# Why is the kink–antikink Dirac profile reflectionless, and where does the polaron energy $2\sqrt2\,\Delta_0/\pi$ come from?

## Question

Take the one-dimensional Dirac Hamiltonian with a position-dependent mass,

$$H=-i\hbar v\,\sigma_y\,\partial_x+\Delta(x)\,\sigma_x ,$$

and, in units with $\hbar v=1$, the profile

$$\Delta(x)=\Delta_0-\kappa\left[\tanh\kappa(x+x_0)-\tanh\kappa(x-x_0)\right],\tag{1}$$

$$\tanh 2\kappa x_0=\frac{\kappa}{\Delta_0}.\tag{2}$$

I would like to see three things derived.

1. Why does this profile reflect nothing, and why does it bind a single pair of levels $\pm\sqrt{\Delta_0^2-\kappa^2}$? What does condition (2) do?
2. In the Takayama–Lin-Liu–Maki (TLM) model the field $\Delta(x)$ adjusts to the electrons. How does self-consistency select the level $\Delta_0/\sqrt2$ and the polaron energy $2\sqrt2\,\Delta_0/\pi$, against $2\Delta_0/\pi$ for a soliton? The sum over the filled band diverges, so how is the cutoff handled?
3. If I read the two walls as the two band-inverting interfaces of a thin SnTe layer, what gap do the interface states acquire? Is that layer the same object as the polaron?

## Answer

Condition (2) turns $H^2$ into two $\operatorname{sech}^2$ wells whose eigenfunctions are elementary. Those eigenfunctions give the spectrum and the absence of reflection, and inserting them into the TLM energy fixes the one free shape parameter.

### 1. Premises and notation

The mass $\Delta(x)$ is real and static, the velocity $v>0$ is constant, and $\sigma_x,\sigma_y$ are Pauli matrices in the standard representation. Energies are measured from the middle of the gap. Until the numerical example I set $\hbar v=1$, so that energies and wave numbers share one unit. The parameters obey $0<\kappa<\Delta_0$, which allows us to write

$$\kappa=\Delta_0\sin\theta,\qquad \omega\equiv\sqrt{\Delta_0^2-\kappa^2}=\Delta_0\cos\theta,\qquad 0<\theta<\frac\pi2 .$$

Condition (2) is then equivalent to

$$\cosh2\kappa x_0=\frac{\Delta_0}{\omega},\qquad \sinh2\kappa x_0=\frac{\kappa}{\omega},\qquad 2x_0=\frac{\operatorname{artanh}(\sin\theta)}{\Delta_0\sin\theta}.\tag{3}$$

The function $\operatorname{artanh}(y)/y=1+y^2/3+y^4/5+\dots$ rises from 1 to infinity on $0<y<1$. Each wall separation $2x_0>1/\Delta_0$ therefore belongs to one value of $\theta$, and at fixed $\Delta_0$ the profiles form a one-parameter family.

Abbreviate

$$t_\pm=\tanh\kappa(x\pm x_0),\qquad s_\pm=\operatorname{sech}\kappa(x\pm x_0),$$

so that $s_\pm^2=1-t_\pm^2$, $t_\pm'=\kappa s_\pm^2$ and $s_\pm'=-\kappa s_\pm t_\pm$. The depth of the dip in the mass is

$$g(x)\equiv\Delta_0-\Delta(x)=\kappa(t_+-t_-)>0 .$$

The subtraction formulas for hyperbolic functions give, for any $x_0$,

$$t_+-t_-=\tanh(2\kappa x_0)\,(1-t_+t_-)=\sinh(2\kappa x_0)\,s_+s_- .\tag{4}$$

With (2) and (3) these become

$$\Delta_0\,g=\kappa^2(1-t_+t_-),\qquad \omega\,g=\kappa^2s_+s_- .\tag{5}$$

### 2. When the mass changes sign

Insert $2\cosh\kappa(x+x_0)\cosh\kappa(x-x_0)=\cosh2\kappa x+\cosh2\kappa x_0$ into the second relation of (5). This gives

$$\Delta(x)=\Delta_0-\frac{2\kappa^2}{\Delta_0+\omega\cosh2\kappa x},\qquad \Delta(0)=2\omega-\Delta_0 ,\tag{6}$$

where $\kappa^2=(\Delta_0-\omega)(\Delta_0+\omega)$ was used for the central value. The profile is even and has its minimum at $x=0$. For $\theta<\pi/3$ that minimum is positive, and the profile is a dip without inversion. For $\theta>\pi/3$ it is negative, and the mass vanishes at two points $x=\pm d/2$ with

$$\cosh\kappa d=\frac{\Delta_0^2-2\omega^2}{\Delta_0\,\omega}.\tag{7}$$

By (3), the threshold $\theta=\pi/3$ lies at the separation

$$2x_0=\frac{2\ln(2+\sqrt3)}{\sqrt3\,\Delta_0}.\tag{8}$$

### 3. Squaring the Hamiltonian

Write $\psi=(u,w)^T$ and define $A=\partial_x+\Delta$, with adjoint $A^\dagger=-\partial_x+\Delta$. The equation $H\psi=E\psi$ reads

$$A^\dagger w=Eu,\qquad Au=Ew .$$

Applying $A^\dagger$ to the second equation and $A$ to the first separates the components:

$$(-\partial_x^2+\Delta^2-\Delta')\,u=E^2u,\qquad(-\partial_x^2+\Delta^2+\Delta')\,w=E^2w .$$

Now evaluate the two potentials, at first without imposing (2). Differentiating (1) gives $\Delta'=-\kappa^2(s_+^2-s_-^2)$. To square (1), use $(t_+-t_-)^2=2(1-t_+t_-)-s_+^2-s_-^2$ together with (4):

$$\Delta^2=\Delta_0^2-\kappa^2(s_+^2+s_-^2)+2\kappa\,(\kappa-\Delta_0\tanh2\kappa x_0)\,(1-t_+t_-).$$

The last term couples the two walls, and **condition (2) is the statement that its coefficient vanishes**. What remains is

$$\Delta^2=\Delta_0^2-\kappa^2(s_+^2+s_-^2),\qquad \Delta^2\pm\Delta'=\Delta_0^2-2\kappa^2s_\pm^2 .\tag{9}$$

Each component thus sees a single well, $u$ at $x=+x_0$ and $w$ at $x=-x_0$. With $q^2=E^2-\Delta_0^2$,

$$-u''-2\kappa^2s_-^2\,u=q^2u,\qquad -w''-2\kappa^2s_+^2\,w=q^2w .\tag{10}$$

### 4. Scattering states

Try $u=e^{iqx}(q+i\kappa t_-)$. Two differentiations give

$$u''=e^{iqx}\left[-q^2(q+i\kappa t_-)-2q\kappa^2s_-^2-2i\kappa^3s_-^2t_-\right]=-(q^2+2\kappa^2s_-^2)\,u ,$$

so this function solves (10) for any complex $q$. The lower component follows from $w=Au/E$, where

$$Au=e^{iqx}\left[q(\Delta-\kappa t_-)+i\left(q^2+\kappa\Delta t_-+\kappa^2s_-^2\right)\right].$$

By (1), $\Delta-\kappa t_-=\Delta_0-\kappa t_+$. By (1) and (5), $\kappa\Delta t_-+\kappa^2s_-^2=\kappa\Delta_0t_-+\kappa^2(1-t_+t_-)=\kappa\Delta_0t_+$. The bracket therefore factorises:

$$Au=(\Delta_0+iq)\,e^{iqx}(q+i\kappa t_+).$$

For real $q\ne0$ the energies are $E=\pm\varepsilon_q$ with $\varepsilon_q=\sqrt{q^2+\Delta_0^2}$. Scaled to unit density far from the walls, the eigenfunctions are

$$\psi_{q,E}=\frac{e^{iqx}}{\sqrt{2(q^2+\kappa^2)}}\begin{pmatrix}q+i\kappa t_-\\[1mm] \dfrac{\Delta_0+iq}{E}\,(q+i\kappa t_+)\end{pmatrix}.\tag{11}$$

As $x\to-\infty$ both factors $q+i\kappa t_\pm$ tend to $q-i\kappa$, and as $x\to+\infty$ both tend to $q+i\kappa$. The solution is thus the same free spinor times $e^{iqx}$ on either side, with no admixture of $e^{-iqx}$. The ratio of the amplitude on the right to that on the left is

$$\frac{q+i\kappa}{q-i\kappa}=e^{i\varphi(q)},\qquad \varphi(q)=2\arctan\frac{\kappa}{q}.\tag{12}$$

At a given energy the solutions with $q$ and $-q$ are independent, so they span all solutions of the two first-order equations. **The reflection amplitude vanishes at every energy with $|E|>\Delta_0$**, for incidence from either side. The phase $\varphi$ is odd in $q$ and falls from $\pi$ at $q=0^+$ to zero at $q\to\infty$.

### 5. Bound states

For $|E|<\Delta_0$ put $q=ip$ with $p=\sqrt{\Delta_0^2-E^2}>0$. Up to a factor, the solution of the first equation in (10) that decays at $+\infty$ is

$$u=e^{-px}(p+\kappa t_-).$$

At $-\infty$ it contains the growing term $(p-\kappa)e^{p|x|}$, so normalisability requires $p=\kappa$, that is, $E=\pm\omega$. In that case $1+\tanh z=e^z\operatorname{sech}z$ shows that $u\propto s_-$. The same argument applies to $w$ with $x_0\to-x_0$. It excludes every other energy in the gap, including $E=0$, for which $p=\Delta_0\neq\kappa$.

The relative size and sign of the components follow from

$$As_-=(\Delta_0-\kappa t_+)\,s_-=\omega\,(\cosh2\kappa x_0-t_+\sinh2\kappa x_0)\,s_-=\omega s_+ .$$

The last step uses $\cosh2\kappa x_0-t_+\sinh2\kappa x_0=\cosh\kappa(x-x_0)/\cosh\kappa(x+x_0)$. Since $\int s_\pm^2\,dx=2/\kappa$, the normalised states are

$$\psi_\pm=\frac{\sqrt\kappa}{2}\begin{pmatrix}s_-\\ \pm s_+\end{pmatrix},\qquad E_\pm=\pm\omega=\pm\sqrt{\Delta_0^2-\kappa^2}.\tag{13}$$

**The gap contains one pair of levels.** They are the two combinations of a function centred at $+x_0$ and a function centred at $-x_0$. By (3), $\omega=\Delta_0/\cosh2\kappa x_0$, which tends to zero as the walls move apart.

### 6. The TLM model and its cutoff

The TLM model adds these premises. The field $\Delta(x)$ is a classical static distortion with an elastic energy quadratic in $\Delta$. The electrons do not interact with one another, come in two spin states, and occupy the levels $E_j$ of $H$ with fixed numbers $n_j\in\{0,1,2\}$. The total energy is

$$\mathcal E[\Delta]=\sum_jn_jE_j+\frac1{\pi\lambda}\int\Delta^2\,dx ,\tag{14}$$

which defines the dimensionless coupling $\lambda>0$.

To give the sum a meaning, place the system on a ring of length $L$, with periodic $\Delta$ and $\psi$. Keep the $2M+1$ negative levels closest to zero, **the same number for every profile**, and set $\Lambda=2\pi M/L$. We take $L\to\infty$ at fixed $\Lambda$, and then $\Lambda\to\infty$ at fixed $\Delta_0$.

For a uniform field with the negative band full, the energy per length is

$$-\frac2\pi\int_0^\Lambda\sqrt{q^2+\Delta^2}\,dq+\frac{\Delta^2}{\pi\lambda}.$$

Requiring it to be stationary at $\Delta=\Delta_0$ gives the gap equation

$$\frac1\lambda=\int_0^\Lambda\frac{dq}{\varepsilon_q}=\operatorname{arsinh}\frac{\Lambda}{\Delta_0}.\tag{15}$$

This uniform state is the reference for all energies below, and (15) serves to eliminate $\lambda$.

With the profile (1) present, both components of (11) acquire the phase (12) across the walls. For large $L$, periodicity therefore requires

$$qL+\varphi(q)=2\pi m ,\qquad m\ \text{an integer}.\tag{16}$$

For $q>0$ the left side starts at $\pi$ and increases, since $\varphi'\ge-2/\kappa$ and $L>2/\kappa$. Positive $q$ thus gives $m=1,2,\dots$, and negative $q$ gives $m=-1,-2,\dots$. The bounded solution at $q=0$ has opposite signs at the two ends and is not periodic.

The value $m=0$ is missing, so each band has one state fewer than in the uniform ring. The two bound levels (13) make up the count. The $2M+1$ negative levels are now the level $-\omega$ and the band states with $1\le|m|\le M$.

Keep these band states full and the positive band empty, and put $n_\pm$ electrons in the levels $\pm\omega$. The ring then holds $n_++n_--2$ electrons more than the reference state. Define

$$\nu=n_++(2-n_-),$$

the number of electrons in the upper level plus the number of holes in the lower one.

### 7. Self-consistency

Self-consistency means that (14) is stationary under arbitrary variations of $\Delta(x)$. Because $\Delta$ multiplies $\sigma_x$ in $H$, the Hellmann–Feynman theorem gives

$$\frac{\delta\mathcal E}{\delta\Delta(x)}=\frac{2\Delta(x)}{\pi\lambda}+\sum_jn_j\,\psi_j^\dagger\sigma_x\psi_j\tag{17}$$

for normalised $\psi_j$. The degenerate states $q$ and $-q$ are equally occupied, so the first-order change of their summed energy is the trace over the pair, as written.

For the bound states, (13) and (5) give

$$\psi_\pm^\dagger\sigma_x\psi_\pm=\pm\frac\kappa2\,s_+s_-=\pm\frac{\omega}{2\kappa}\,g(x).$$

For the band states we need $2\operatorname{Re}(u^*w)$ from (11). Using (5) and $\Delta_0^2=\kappa^2+\omega^2$,

$$\begin{aligned}\operatorname{Re}\left[(q-i\kappa t_-)(\Delta_0+iq)(q+i\kappa t_+)\right]&=\Delta_0(q^2+\kappa^2t_+t_-)-q^2g\\&=\Delta_0(q^2+\kappa^2)-(q^2+\Delta_0^2)\,g\\&=(q^2+\kappa^2)\,\Delta-\omega^2g .\end{aligned}$$

In the negative band this means

$$\psi_q^\dagger\sigma_x\psi_q=-\frac1{\varepsilon_q}\left[\Delta(x)-\frac{\omega^2g(x)}{q^2+\kappa^2}\right].$$

The squared norm of (11) on the ring is $L-2\kappa/(q^2+\kappa^2)$, and by (16) the spacing of the $q$ values tends to $2\pi/L$. For $L\to\infty$ the sum over normalised band states therefore becomes $\int_{-\Lambda}^{\Lambda}dq/2\pi$, times 2 for spin. Equation (17) turns into

$$\frac{\delta\mathcal E}{\delta\Delta}=\frac{2\Delta}{\pi}\left[\frac1\lambda-\int_0^\Lambda\frac{dq}{\varepsilon_q}\right]+g\left[\frac{2\omega^2}{\pi}J+(n_+-n_-)\frac{\omega}{2\kappa}\right],$$

$$J=\int_0^\Lambda\frac{dq}{\varepsilon_q\,(q^2+\kappa^2)} .$$

The first bracket vanishes by the gap equation. The integral $J$ converges as $\Lambda\to\infty$. Substitute $y=q/\varepsilon_q$, for which $dq/\varepsilon_q=dy/(1-y^2)$ and $q^2+\kappa^2=(\kappa^2+\omega^2y^2)/(1-y^2)$:

$$J=\int_0^1\frac{dy}{\kappa^2+\omega^2y^2}=\frac{\arctan(\omega/\kappa)}{\kappa\omega}=\frac{\pi/2-\theta}{\kappa\omega}.\tag{18}$$

Hence

$$\frac{\delta\mathcal E}{\delta\Delta(x)}=\frac{\omega}{2\kappa}\left(\nu-\frac{4\theta}{\pi}\right)g(x).\tag{19}$$

All the dependence on $x$ sits in the common factor $g(x)$. One condition on $\theta$ therefore makes the variation vanish at every point:

$$\theta=\frac{\pi\nu}{4}.\tag{20}$$

Among the integers $\nu=0,\dots,4$, the value $\nu=1$ is the one that puts $\theta$ inside the interval $0<\theta<\pi/2$. The values $\nu=0$ and $\nu=2$ correspond to its end points.

### 8. The energy

Let $W(\theta)$ be the energy (14) of the profile minus that of the reference state, for any $\theta$ in the family. It has four parts.

- The bound levels contribute $(n_+-n_-)\,\omega$.
- The $m=0$ band state, which held two electrons at energy $-\Delta_0$, is absent. This contributes $+2\Delta_0$.
- By (16), each remaining wave number shifts by $-\varphi/L$, so the level $-\varepsilon_q$ shifts by $\varphi\,\varepsilon_q'/L$, where $\varepsilon_q'=d\varepsilon_q/dq$. Summing over both signs of $q$ and both spins gives $(2/\pi)\int_0^\Lambda\varphi\,\varepsilon_q'\,dq$.
- By (9), $\int(\Delta^2-\Delta_0^2)\,dx=-4\kappa$, so the elastic energy changes by $-4\kappa/(\pi\lambda)$.

Together,

$$W=(n_+-n_-)\,\omega+2\Delta_0+\frac2\pi\int_0^\Lambda\varphi\,\varepsilon_q'\,dq-\frac{4\kappa}{\pi\lambda}.\tag{21}$$

Integrate by parts, using $\varphi'=-2\kappa/(q^2+\kappa^2)$ and $\varepsilon_q^2=(q^2+\kappa^2)+\omega^2$:

$$\int_0^\Lambda\varphi\,\varepsilon_q'\,dq=\varphi(\Lambda)\,\varepsilon_\Lambda-\pi\Delta_0+2\kappa\int_0^\Lambda\frac{dq}{\varepsilon_q}+2\kappa\omega^2J .$$

By (15) the third term equals $2\kappa/\lambda$. It cancels the elastic term in (21), and the logarithmic divergence goes with it. The term $-\pi\Delta_0$ cancels the $2\Delta_0$ in (21). As $\Lambda\to\infty$, the boundary term $\varphi(\Lambda)\varepsilon_\Lambda$ tends to $2\kappa$, and by (18) the last term tends to $\omega(\pi-2\theta)$. The result is finite and independent of $\lambda$ at given $\Delta_0$:

$$W(\theta)=\Delta_0\left[\frac4\pi\sin\theta+\left(\nu-\frac{4\theta}{\pi}\right)\cos\theta\right],\tag{22}$$

$$\frac{dW}{d\theta}=\Delta_0\left(\frac{4\theta}{\pi}-\nu\right)\sin\theta .\tag{23}$$

At $\theta\to0$ the dip disappears and $W\to\nu\Delta_0$, the energy of $\nu$ carriers at the band edges.

The slope (23) also follows from (19), which checks that the two calculations treat the cutoff alike. From $g^2=2\Delta_0g+(\Delta^2-\Delta_0^2)$ and $\int g\,dx=4\kappa x_0$ we get

$$\int g^2dx=4\Delta_0\left[\operatorname{artanh}(\sin\theta)-\sin\theta\right],$$

whose derivative with respect to $\theta$ is $4\Delta_0\sin^2\theta/\cos\theta$. Since $\partial_\theta\Delta=-\partial_\theta g$, the chain rule gives

$$\frac{dW}{d\theta}=-\frac{\omega}{4\kappa}\left(\nu-\frac{4\theta}{\pi}\right)\frac{d}{d\theta}\int g^2dx=\Delta_0\left(\frac{4\theta}{\pi}-\nu\right)\sin\theta ,$$

in agreement with (23).

### 9. Polaron and soliton

**Polaron.** One added electron, $(n_+,n_-)=(1,2)$, or one added hole, $(n_+,n_-)=(0,1)$, has $\nu=1$. Then (20) gives $\theta=\pi/4$, and (22) gives

$$\boxed{\;\omega=\kappa=\frac{\Delta_0}{\sqrt2},\qquad W_{\rm pol}=\frac{2\sqrt2}{\pi}\,\Delta_0\;}$$

By (19) this profile is stationary against arbitrary variations of $\Delta(x)$. The slope (23) is negative below $\pi/4$ and positive above, so it is also the minimum within the family (1)–(2). Equations (3) and (6) give its shape:

$$2x_0=\frac{\sqrt2\,\ln(1+\sqrt2)}{\Delta_0},\qquad \Delta(0)=(\sqrt2-1)\,\Delta_0>0 .\tag{24}$$

The mass of the polaron is therefore positive everywhere.

**Soliton.** For $\nu=2$ the slope (23) is negative throughout the interval, and the energy falls until $\theta\to\pi/2$. In this limit $\kappa\to\Delta_0$, $\omega\to0$ and $x_0\to\infty$. Near $x=\pm x_0$ the profile (1) becomes $\pm\Delta_0\tanh\Delta_0(x\mp x_0)$, an isolated kink or antikink, each called a soliton.

Because $\omega\to0$ while $g$ stays bounded, the variation (19) vanishes in this limit for any $\nu$, and (22) tends to $4\Delta_0/\pi$ for any $\nu$. The two walls are mirror images of each other, so each carries half of that energy:

$$\boxed{\;W_{\rm sol}=\frac{2}{\pi}\,\Delta_0\;}$$

One soliton costs 0.637 $\Delta_0$, less than the polaron's 0.900 $\Delta_0$. A periodic field, however, changes sign an even number of times, so solitons on the ring come in pairs costing 1.27 $\Delta_0$.

For one added carrier the polaron thus lies below both the soliton pair and the band-edge state, the latter by 0.0997 $\Delta_0$. For two added carriers the soliton pair lies below two distant polarons, which cost 1.80 $\Delta_0$.

A shallow minimum of 0.900 $\Delta_0$ at $\theta=\pi/4$, short of the onset of inversion at $\pi/3$, marks the polaron on the $\nu=1$ curve of the energy (22), plotted against $\theta/\pi$ at fixed $\Delta_0$. The curve for $\nu=0$ only rises and that for $\nu=2$ only falls, so their lowest points are the uniform state and the soliton pair. All three start from $\nu\Delta_0$ and meet at 1.27 $\Delta_0$ as $\theta\to\pi/2$, where the walls are infinitely far apart.

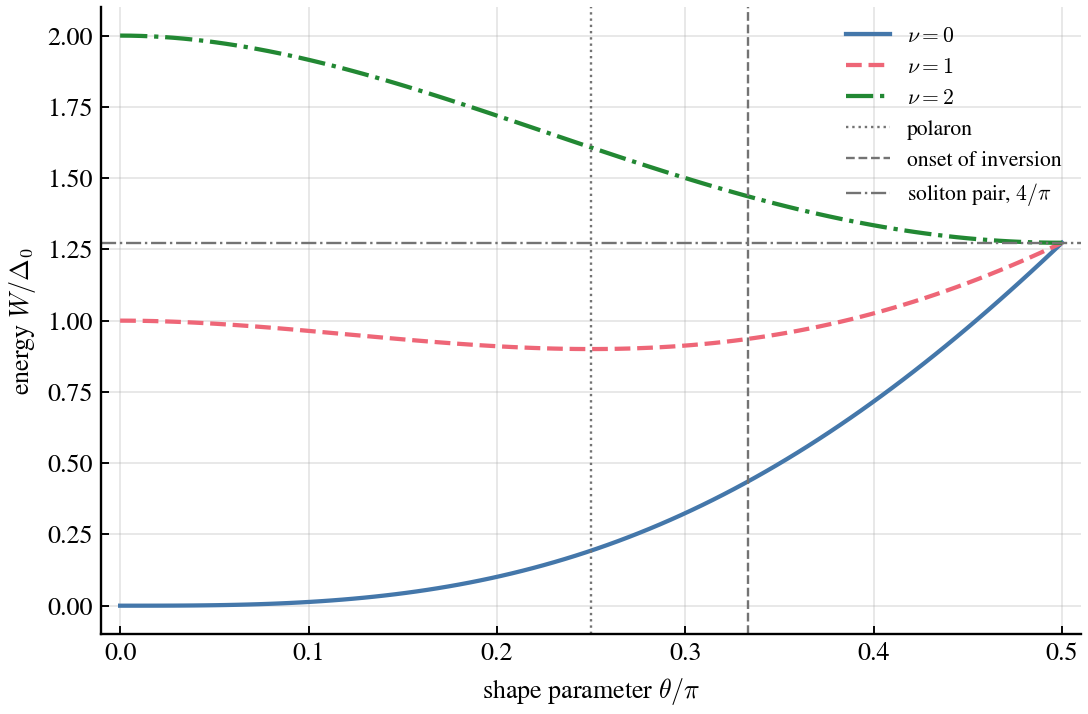

### 10. Two inverted interfaces in a thin SnTe layer

Model the layer, with its normal along $x$, by one isotropic Dirac valley:

$$H_3=\sigma_y\left(-iS_x\partial_x+S_yk_y+S_zk_z\right)+\Delta(x)\,\sigma_x .$$

Here $S_x,S_y,S_z$ are Pauli matrices acting on a second two-valued index, and $\mathbf k_\parallel=(k_y,k_z)$ is the conserved wave vector in the plane. Split $H_3=H_\perp+H_\parallel$ with $H_\parallel=\sigma_y(S_yk_y+S_zk_z)$. In the sector $S_x=+1$ the operator $H_\perp$ equals $H$, and in the sector $S_x=-1$ it equals $\sigma_xH\sigma_x$, which has the same spectrum.

The two parts anticommute, so $H_3^2=H_\perp^2+k_\parallel^2$. Every component then obeys one of the equations (10) with $q^2=E^2-\Delta_0^2-k_\parallel^2$, and the layer is reflectionless at any angle of incidence.

Anticommutation also means that $H_\parallel$ maps the two states of $H_\perp$ at $+\omega$ into the two at $-\omega$, and conversely. On these four states $H_3$ is traceless and its square is $\omega^2+k_\parallel^2$. With $\hbar v$ restored, the interface bands are

$$E=\pm\sqrt{\omega^2+(\hbar vk_\parallel)^2},$$

each doubly degenerate and separated by a gap $2\omega$. In terms of the length $\xi=\hbar v/\Delta_0$, condition (2) and the level read

$$\kappa\xi=\tanh\left(\frac{2x_0}{\xi}\,\kappa\xi\right),\qquad \omega=\Delta_0\sqrt{1-(\kappa\xi)^2}.\tag{25}$$

The example uses these inputs:

- The band gap of cubic SnTe at the L point is 0.18 eV (compiled room-temperature value, Singh 2010). Identifying it with $2\Delta_0$ gives $\Delta_0$ = 90 meV.
- The model assigns the mass $-\Delta_0$ to thick SnTe. The surrounding material is an assumed barrier of mass $+\Delta_0$ with the same velocity.
- The velocity is an assumed parameter, $\hbar v$ = 0.300 eV nm, so that $\xi$ = 3.33 nm.
- The wall separation is $2x_0$ = 10 nm. The interfaces are assumed to be graded according to (1) and (2), with the profile held fixed by the composition.

The nonzero root of (25) is $\kappa\xi$ = 0.9949, which corresponds to $\theta/\pi$ = 0.468. Equations (6), (7) and (25) then give the following values for this model layer.

| Quantity | Value |
|---|---|
| Wall width and decay length of the bound states, $1/\kappa$ | 3.35 nm |
| Mass at the centre, $\Delta(0)$ | −71.8 meV |
| Distance between the zeros of the mass, $d$ | 9.93 nm |
| Bound level, $\omega$ | 9.08 meV |
| Gap of the interface bands, $2\omega$ | 18.2 meV |

With the same $\Delta_0$ and $\hbar v$, inversion sets in at $2x_0$ = 5.07 nm by (8). The polaron shape (24) has $2x_0$ = 4.15 nm, below that threshold, and its levels lie at ±63.6 meV. The layer and the polaron are therefore different members of one reflectionless family. The polaron is the uninverted member selected by the TLM energy, while the model layer has two inverted interfaces, transmits every band state with unit probability, and has an interface gap of 18.2 meV.